**Question.** An AlGaN/GaN transistor has a deeply recessed gate under forward bias. Its electrons are degenerate, with $E_F=\gamma n^{2/3}+n/D$. Derive the drain current, then confirm it in a channel with one occupied level.

**Premises and conventions.** The gradual-channel approximation holds, the mobility $\mu$ is constant and the gate current is zero. The source is at $x=0$ and the drain at $x=L$; $W$ is the gate width and $q>0$. The electron quasi-Fermi energy is $-qV(x)$, with $V(0)=0$ and $V(L)=V_{DS}$. $E_F$ is measured from the GaN band edge at the interface. $I$ is positive for conventional current from drain to source.

## 1. General result

With barrier capacitance per area $C_b$ and $V_{GT}=V_G-V_T$, where the constant $V_T$ contains the polarisation charge, charge control reads

$$q(V_{GT}-V)=\frac{q^2n}{C_b}+\gamma n^{2/3}+\frac nD .$$

The current, drift and diffusion together, is $I=\mu Wqn\,dV/dx$. It is independent of $x$, so integration from source density $n_s$ to drain density $n_d$ gives

$$IL=\mu W\int_{n_d}^{n_s}\left(\frac{q^2n}{C_b}+\frac23\gamma n^{2/3}+\frac nD\right)dn .$$

Hence

$$I=\frac{\mu W}{L}[F(n_s)-F(n_d)],\qquad F(n)=\frac{q^2n^2}{2C_b}+\frac25\gamma n^{5/3}+\frac{n^2}{2D}.$$

## 2. One-level model

At zero temperature, one spin-degenerate parabolic subband of mass $m$ has $D=m/(\pi\hbar^2)$. Let the well have an infinite wall and the uniform field $qn/\varepsilon$, with no other charge or field in the GaN buffer. Its levels are

$$E_j=a_j\left(\frac{\hbar^2}{2m}\right)^{1/3}\left(\frac{q^2n}{\varepsilon}\right)^{2/3},\qquad \mathrm{Ai}(-a_j)=0 .$$

The lowest, with $a_1=$ 2.338, fixes $\gamma=E_1/n^{2/3}$.

Choose $n_d=n_s/8$ and set $n=n_sy^3$, so $y$ runs from 1 to 1/2. Define the source energies

$$A=\frac{q^2n_s}{C_b},\qquad B=\gamma n_s^{2/3},\qquad C=\frac{n_s}{D}.$$

Then $q(V_{GT}-V)=(A+C)y^3+By^2$, and

$$qV_{DS}=\frac78(A+C)+\frac34B,$$

$$I=\frac{\mu Wn_s}{L}\int_{1/2}^{1}y^3\left[3(A+C)y^2+2By\right]dy
=\frac{\mu Wn_s}{L}\left[\frac{63}{128}(A+C)+\frac{31}{80}B\right].$$

## 3. Numbers

Given: $n_s=$ 1.6 × 10¹³ cm⁻², $W=$ 100 µm, $L=$ 10 µm.

Assumed: $m/m_e=$ 0.2, $\mu=$ 1000 cm²/(V s), barrier thickness 5 nm, barrier relative permittivity 10, $V_T=$ 0.5 V.

The model takes GaN's relative permittivity along $c$ as 10.4 (300 K, compiled value, Ioffe Institute), with the field along $c$.

These inputs give $A=$ 1.45 eV, $B=$ 0.574 eV and $C=$ 0.192 eV. Therefore $V_G=$ 2.71 V and $V_{DS}=$ 1.86 V.

The second level stays empty if $C y^3<(a_2/a_1-1)By^2$. At the source this reads 0.192 eV < 0.429 eV. Dividing by $y^2$ shows that it then holds for every $y\le1$.

## 4. Comparison

| Term of $F(n_s)-F(n_d)$ | Contribution to $I$ (mA) |
|---|---:|
| Barrier, $q^2n^2/(2C_b)$ | 18.3 |
| Level shift, $2\gamma n^{5/3}/5$ | 5.70 |
| Subband filling, $n^2/(2D)$ | 2.42 |
| General formula, sum | 26.379 |
| One-level closed form | 26.379 |

The agreement is algebraic: $1-(1/8)^2=63/64$ multiplies the two quadratic terms, and $1-(1/8)^{5/3}=31/32$ multiplies the level term. These factors turn $F(n_s)-F(n_d)$ into $n_s$ times the bracket of section 2.

The drain current stays well below the value that the barrier capacitance alone would give: at the marked drain voltage, where $n_d=n_s/8$, it is 26.4 mA instead of 42.3 mA. Both curves show $I$ against $V_{DS}$ at fixed $V_G=$ 2.71 V and $V_T=$ 0.5 V, with the other parameters of section 3; the barrier-only curve omits the terms $\gamma n^{2/3}$ and $n/D$ from the charge control.

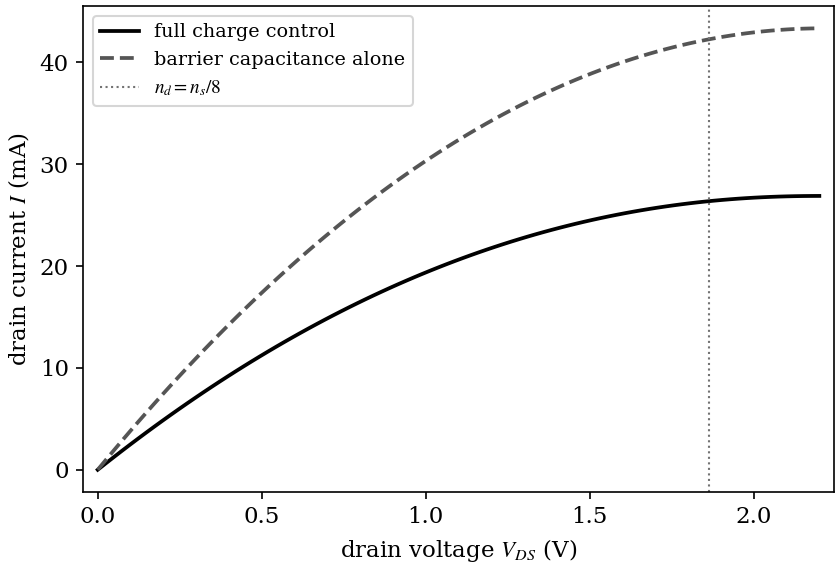

